An electron near a proton has the potential energy $-14.4\ \text{eV Å}/r$. The PBE exchange-correlation potential also diverges as $1/r$ at a nuclear density cusp, though no point charge produces it. Its gradient part is $-\nabla\cdot\mathbf w_\alpha$, where $\mathbf w_\alpha$ is the derivative of the energy density with respect to $\nabla\rho_\alpha$, the gradient of the spin-$\alpha$ density. The curves are for a model atom with one electron of each spin in prescribed exponential densities.

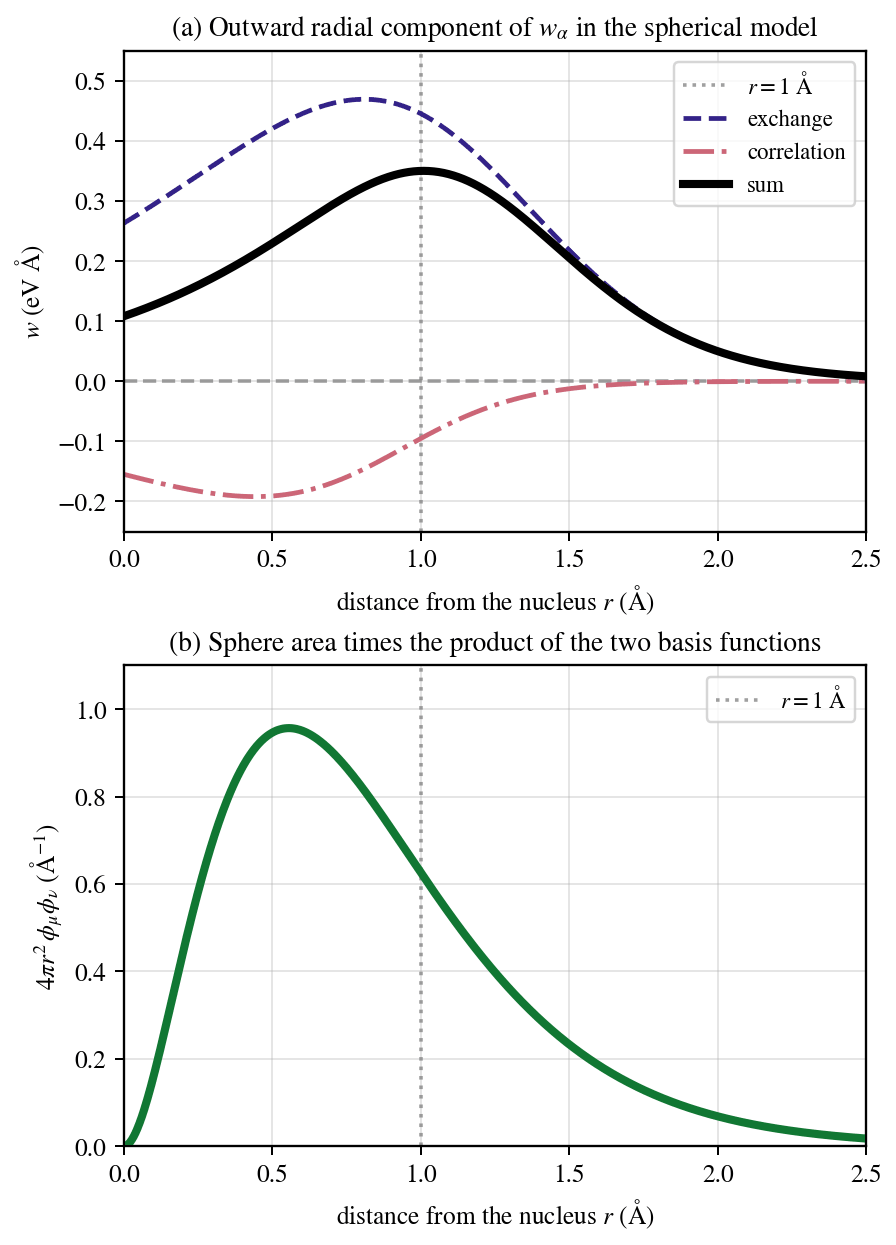

At the left edge of panel (a), the black curve ends at a finite height $w(0)$. An outward field that keeps its length down to the centre has divergence $2w(0)/r$ there, so $v_\alpha\simeq-2w(0)/r$. Read off the height, double it and divide by 14.4 eV Å: the singularity is that of a nuclear charge of about $0.015\,e$. Repeat this with the dashed exchange curve and the charge more than doubles; correlation cancels over half of the exchange singularity.

Integrability carries over from the proton. The weight in panel (b), built from two 1s basis functions $\phi_\mu$ and $\phi_\nu$, starts as $r^2$ and suppresses either divergence. The range doesn't carry over: the proton's $1/r$ law holds at every distance, this one only as $r\to0$.